# Lifetime and mobility sum from the turn-off of a modulated diode

**Student:** I have turn-off readings from a p-i-n diode and I'm supposed to get the carrier lifetime $\tau$ and the mobility sum $\mu=\mu_n+\mu_p$ of its base. I don't see how one voltage record can hold both.

**Lecturer:** It takes two parts of the record. Let's fix the data first. The diode is a model of the 15 kV 4H-SiC kind, and its readings are made for this exercise and rounded as data are. The base is $W=$ 150 ± 1 µm thick and doped with $N_D=$ 4 × 10¹⁴ cm$^{-3}$ fully ionized donors. The temperature is 300 ± 1 K.

A steady current density $J$ is interrupted. $\Delta V$ is the sudden fall of the terminal voltage, extrapolated to the instant of interruption. $U$ is the terminal voltage above a fixed reference at time $t$ after the largest current has been interrupted. The first two columns form one data set and the last two another.

| $J$ (A/cm²) | $\Delta V$ (mV) | $t$ (µs) | $U$ (mV) |
|---|---|---|---|
| 5 | 10.4 | 20 | 152.6 |
| 10 | 14.3 | 40 | 126.1 |
| 15 | 18.3 | 60 | 100.3 |
| 20 | 22.5 | 80 | 75.2 |
| 25 | 26.3 | 100 | 48.7 |

Each $\Delta V$ has a standard error $\sigma_V=$ 0.1 mV and each $U$ has $\sigma_U=$ 0.5 mV. All errors are independent and Gaussian. Currents and times are taken as free of error.

**Student:** And the model?

**Lecturer:** The coordinate $x$ runs from the anode edge of the base, $x=0$, to the cathode edge, $x=W$, and current in that direction is positive. The premises are:

- The base is neutral and in high injection, so electrons and holes share one density $n(x)\gg N_D$.
- Mobilities and $\tau$ don't depend on density, carriers follow Boltzmann statistics, and $D_{n,p}=V_T\mu_{n,p}$ with $V_T=k_BT/q$.
- Carriers recombine in the bulk of the base alone. Hence the electron current vanishes at the anode edge and the hole current at the cathode edge.
- Everything outside the base adds a constant specific resistance $R_s$.

## The drop that ignores the current

**Student:** The base is a resistor, then. Its voltage must grow with the current.

**Lecturer:** It would if the density stayed fixed. The electron current rises from zero at the anode edge to $J$ at the cathode edge, and recombination accounts for the whole change:
$$J=\frac{q}{\tau}\int_0^W n\,dx=\frac{q\bar nW}{\tau},\qquad \bar n=\frac{J\tau}{qW}.$$
Take the plasma as uniform for now. Its conductivity is $q\mu\bar n$, so the ohmic drop is
$$V_M=\frac{JW}{q\mu\bar n}=\frac{W^2}{\mu\tau}.$$
Doubling the current doubles the density, and the resistance halves. The doping has dropped out because $N_D\ll\bar n$.

**Student:** The terminals also see the junction voltages. Why should $\Delta V$ be free of them?

**Lecturer:** Write both currents with drift and diffusion:
$$J_n=q\mu_n nE+qD_n n',\qquad J_p=q\mu_p nE-qD_p n'.$$
Add them, solve for the field, and set $b=\mu_n/\mu_p$:
$$E=\frac{J}{q\mu n}-V_T\,\frac{b-1}{b+1}\,\frac{n'}{n}.$$
At the instant of interruption $J$ drops to zero while $n(x)$ is still unchanged. The second term depends on the profile alone, so it stays. The junction voltages stay too, because in quasi-equilibrium the densities at the edges set them. What vanishes is the ohmic part and the drop outside the base:
$$\Delta V=V_M+R_sJ .$$

**Student:** So I fit a straight line, and the intercept is the drop I want.

**Lecturer:** Yes. With $\bar J$ the mean current and $S_J=\sum(J_i-\bar J)^2$, least squares gives
$$R_s=\frac{\sum(J_i-\bar J)\,\Delta V_i}{S_J},\qquad V_M=\overline{\Delta V}-R_s\bar J .$$
The results are $R_s=$ 0.800 mΩ cm² and $V_M=$ 6.36 mV.

**Student:** I object. If the base had an additional drop proportional to $J$, your fit would hide it in $R_s$.

**Lecturer:** It would, and no choice of currents could separate the two. The premises exclude such a part. The squared residuals of the fit, divided by $\sigma_V^2$, sum to 3.20. Five points and two fitted parameters leave an expected value of 3.

The current density $J$ runs along the horizontal axis of the plot, which shows the readings of $\Delta V$ and the fitted line, with $V_M=$ 6.36 mV and $R_s=$ 0.800 mΩ cm² held fixed. The line meets the level $V_M$ at $J=0$, and its rise above that level is the part $R_sJ$ from outside the base.

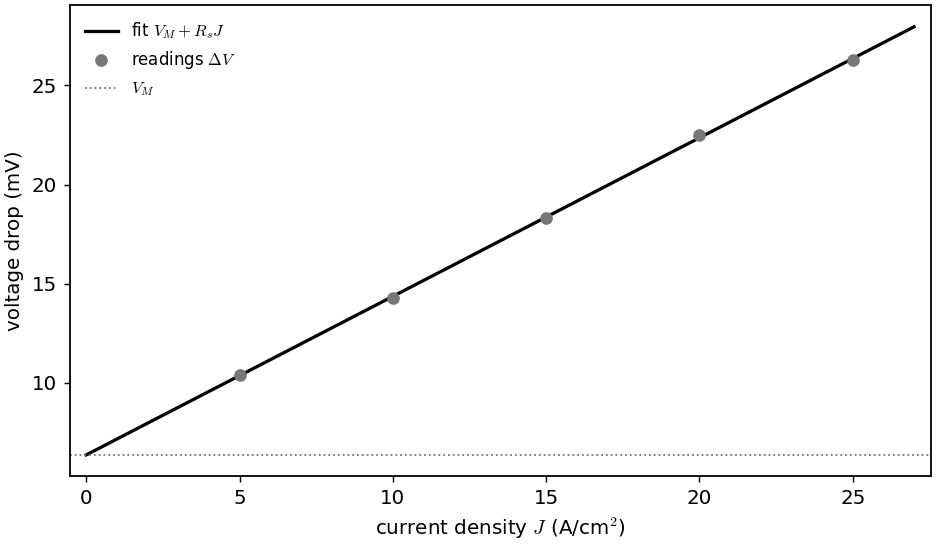

## Splitting the product

**Student:** But $V_M$ gives me $\mu\tau=W^2/V_M$. A long lifetime with slow carriers would look the same.

**Lecturer:** That's what the second data set is for. After the interruption no carrier crosses either edge, so the mean density obeys $d\bar n/dt=-\bar n/\tau$. In a uniform plasma without current both quasi-Fermi levels are flat, and the terminal voltage is their separation:
$$V=V_T\ln\frac{n^2}{n_i^2}=2V_T\ln\frac{n}{n_i},\qquad g\equiv-\frac{dV}{dt}=\frac{2V_T}{\tau}.$$
The intrinsic density $n_i$ shifts the voltage by a constant, as does the reference of $U$. Neither affects the slope.

**Student:** The same line fit, with $t$ in place of $J$, gives me $g=$ 1.29 mV/µs. Then $\tau=2V_T/g=$ 40.0 µs.

**Lecturer:** And the scaled squared residuals of that fit sum to 2.16, again with 3 expected. Now combine the two:
$$\mu=\frac{W^2}{V_M\tau}=\frac{W^2g}{2V_TV_M}.$$
For the uniform plasma this is 885 cm²/(V s).

**Student:** You've dropped the doping twice. Show me that the data allow it.

**Lecturer:** At the smallest current $\bar n=J\tau/(qW)$ is 8.32 × 10¹⁶ cm$^{-3}$. The donors add electrons of density $N_D$, which raise the conductivity by a fraction below $N_D/\bar n$. In a uniform plasma the drop therefore changes by less than $V_MN_D/\bar n=$ 0.031 mV, which is below $\sigma_V$.

In the decay the last reading is the critical one. There the density has fallen to 3.41 × 10¹⁶ cm$^{-3}$. The product of the densities is $n(n+N_D)$ in place of $n^2$, so the voltage shifts by $V_T\ln(1+N_D/n)<V_TN_D/n=$ 0.30 mV. That is below $\sigma_U$.

## How the errors carry through

**Student:** The $\Delta V$ readings are good to 0.1 mV. Can I use that as the error of $V_M$?

**Lecturer:** No, because $V_M$ is an extrapolation to zero current. In the fit, $\overline{\Delta V}$ and $R_s$ have independent errors, with variances $\sigma_V^2/N$ and $\sigma_V^2/S_J$ for $N$ points. Hence
$$\sigma(V_M)=\sigma_V\sqrt{\frac1N+\frac{\bar J^2}{S_J}},\qquad \sigma(R_s)=\frac{\sigma_V}{\sqrt{S_J}} .$$
That makes $\sigma(V_M)=$ 0.105 mV.

**Student:** Then I'll repeat it with all currents three times as large. A longer line must pin the intercept better.

**Lecturer:** Look at the root. Tripling every current multiplies $\bar J^2$ and $S_J$ by the same factor, so $\sigma(V_M)$ doesn't move. The error of $R_s$ falls to a third, but $R_s$ isn't what you're after. For the intercept you need a smaller $\sigma_V$, more points, or a larger spread relative to the mean.

**Student:** And the mobility?

**Lecturer:** Take the logarithm of $\mu=W^2g/(2V_TV_M)$ and differentiate:
$$\frac{d\mu}{\mu}=2\frac{dW}{W}+\frac{dg}{g}-\frac{dT}{T}-\frac{dV_M}{V_M}.$$
The four errors are independent, so to first order their squares add. The slope error is $\sigma(g)=\sigma_U/\sqrt{S_t}$, with $S_t=\sum(t_i-\bar t)^2$.

| Source | Contribution to $\sigma(\mu)/\mu$ (%) |
|---|---|
| intercept $V_M$ | 1.6 |
| thickness $W$, counted twice | 1.3 |
| decay slope $g$ | 0.61 |
| temperature $T$ | 0.33 |
| root of the sum of squares | 2.2 |

**Student:** The temperature enters through $\tau$ alone, then?

**Lecturer:** In the uniform formula, yes. The intercept comes first in the budget and the thickness second.

## Is the plasma uniform?

**Student:** Here's my main complaint. You said "uniform for now" and never came back to it. The edges inject carriers, so the density has to slope there.

**Lecturer:** It does. Divide $J_n$ by $qD_n$ and $J_p$ by $qD_p$ and subtract. The field cancels and leaves
$$2n'=\frac{J_n}{qD_n}-\frac{J_p}{qD_p}.$$
In the steady state $J_n'=qn/\tau=-J_p'$. One more derivative gives
$$D_an''=\frac n\tau,\qquad D_a=\frac{2D_nD_p}{D_n+D_p}=\frac{2b}{(1+b)^2}\,V_T\mu .$$
The measure of unevenness is $k=W/\sqrt{D_a\tau}$, for which
$$k^2=\frac{(1+b)^2}{2b}\,\frac{W^2}{\mu\tau V_T}\ \ge\ \frac{2}{V_T}\,\frac{W^2}{\mu\tau},$$
since $(1+b)^2\ge4b$. A nearly uniform plasma needs $k^2\ll1$, and so its ohmic drop must be small compared with $V_T$.

**Student:** With the uniform estimate that lower bound on $k^2$ is already 0.492. That isn't much smaller than 1.

**Lecturer:** So we compute the correction. Let $s=x/W$ and $u=n/\bar n$. Setting $J_n=0$ at the anode edge and $J_p=0$ at the cathode edge fixes the slopes:
$$u'(0)=-\frac{b\,k^2}{1+b},\qquad u'(1)=\frac{k^2}{1+b}.$$
The solution of $u''=k^2u$ with these slopes is
$$u(s)=\frac{k\,[\,b\cosh k(1-s)+\cosh ks\,]}{(1+b)\sinh k},$$
and its mean is 1, as the charge balance demands. The ohmic drop becomes
$$V_M=\int_0^W\frac{J\,dx}{q\mu n}=F\,\frac{W^2}{\mu\tau},\qquad F=\int_0^1\frac{ds}{u}.$$

**Student:** Does the current creep back in through $F$?

**Lecturer:** $F$ depends on $k$ and $b$, and neither contains $J$ or $N_D$. The drop stays independent of both. By the Cauchy–Schwarz inequality $F=\int u\,ds\int ds/u\ge1$, so the uniform formula underestimates $\mu$.

**Student:** By how much?

**Lecturer:** The integral has a closed form. With $r^2=1+b^2+2b\cosh k$ and $\sinh\varphi=b\sinh k/r$, the bracket in $u$ equals $r\cosh(ks-\varphi)$. The integral of $1/\cosh z$ is $\arctan\sinh z$, and $\sinh(k-\varphi)=\sinh k/r$. Writing $y=\sinh k/r$, we get
$$F=\frac{(1+b)\,y}{k^2}\,\bigl[\arctan y+\arctan(by)\bigr].$$
Now replace $W^2/(\mu\tau)$ by $2bV_Tk^2/(1+b)^2$. The unknown mobility disappears and one equation for $k$ remains:
$$\frac{V_M}{V_T}=G(k)=\frac{2b}{1+b}\,y\,\bigl[\arctan y+\arctan(by)\bigr].$$

**Student:** Could it have two solutions?

**Lecturer:** No. The derivative
$$\frac{d(y^2)}{dk}=\frac{2\sinh k\,\bigl[(1+b^2)\cosh k+b\cosh^2k+b\bigr]}{r^4}$$
is positive for $k>0$, so $y$ grows with $k$, and $G$ grows with $y$.

**Student:** You still need $b$, and my data don't contain it.

**Lecturer:** We assume $b=$ 8 for the model. The root is $k=$ 1.11, which gives $F=$ 1.016 and
$$\mu=\frac{(1+b)^2}{2b}\,\frac{W^2}{V_T\tau k^2}.$$
The value is 899 cm²/(V s). The shift from the uniform estimate is smaller than the standard error.

**Student:** The decay also assumed a uniform plasma. Does that survive?

**Lecturer:** With recombination and no current through the edges, the density obeys $\partial n/\partial t=D_an''-n/\tau$ with $n'=0$ at both edges. Its solutions are cosines. Relative to the mean, the slowest uneven one, $\cos\pi s$, decays as $\exp[-\pi^2t/(k^2\tau)]$. By the first reading it has shrunk to 0.018 of its initial share. We treat the plasma as uniform from there on.

## The corrected error

**Student:** Then the error table is outdated, because $k$ depends on $V_M$ and on $T$.

**Lecturer:** Slightly. Differentiating $V_M/V_T=G(k)$ at fixed $b$ gives
$$\frac{d(k^2)}{k^2}=\varepsilon\left(\frac{dV_M}{V_M}-\frac{dT}{T}\right),\qquad \varepsilon=\frac{2G}{k\,G'(k)}.$$
Put this and $\tau=2V_T/g$ into the formula for $\mu$:
$$\frac{d\mu}{\mu}=2\frac{dW}{W}+\frac{dg}{g}-\varepsilon\frac{dV_M}{V_M}-(2-\varepsilon)\frac{dT}{T}.$$
Here $\varepsilon=$ 0.974. For $\varepsilon=1$ the uniform rule returns. Adding the squares gives a relative error of 2.2 %.

**Student:** That leaves out your guess for $b$.

**Lecturer:** We quote its effect separately. Solve again with an assumed $b=$ 4 and you get 889 cm²/(V s). With an assumed $b=$ 12 it's 913 cm²/(V s). Half that range is smaller than the standard error from the readings.

**Student:** So my answer for this model diode is:

- $\tau=$ 40.0 ± 0.28 µs
- $R_s=$ 0.800 ± 0.006 mΩ cm²
- $V_M=$ 6.36 ± 0.10 mV, at every current in the table
- $\mu_n+\mu_p=$ 899 ± 20 cm²/(V s), for $b=$ 8

**Lecturer:** Yes, and the condition on $b$ belongs to the last line. The lifetime doesn't need it, because the decay slope contains $V_T$ and $\tau$ alone.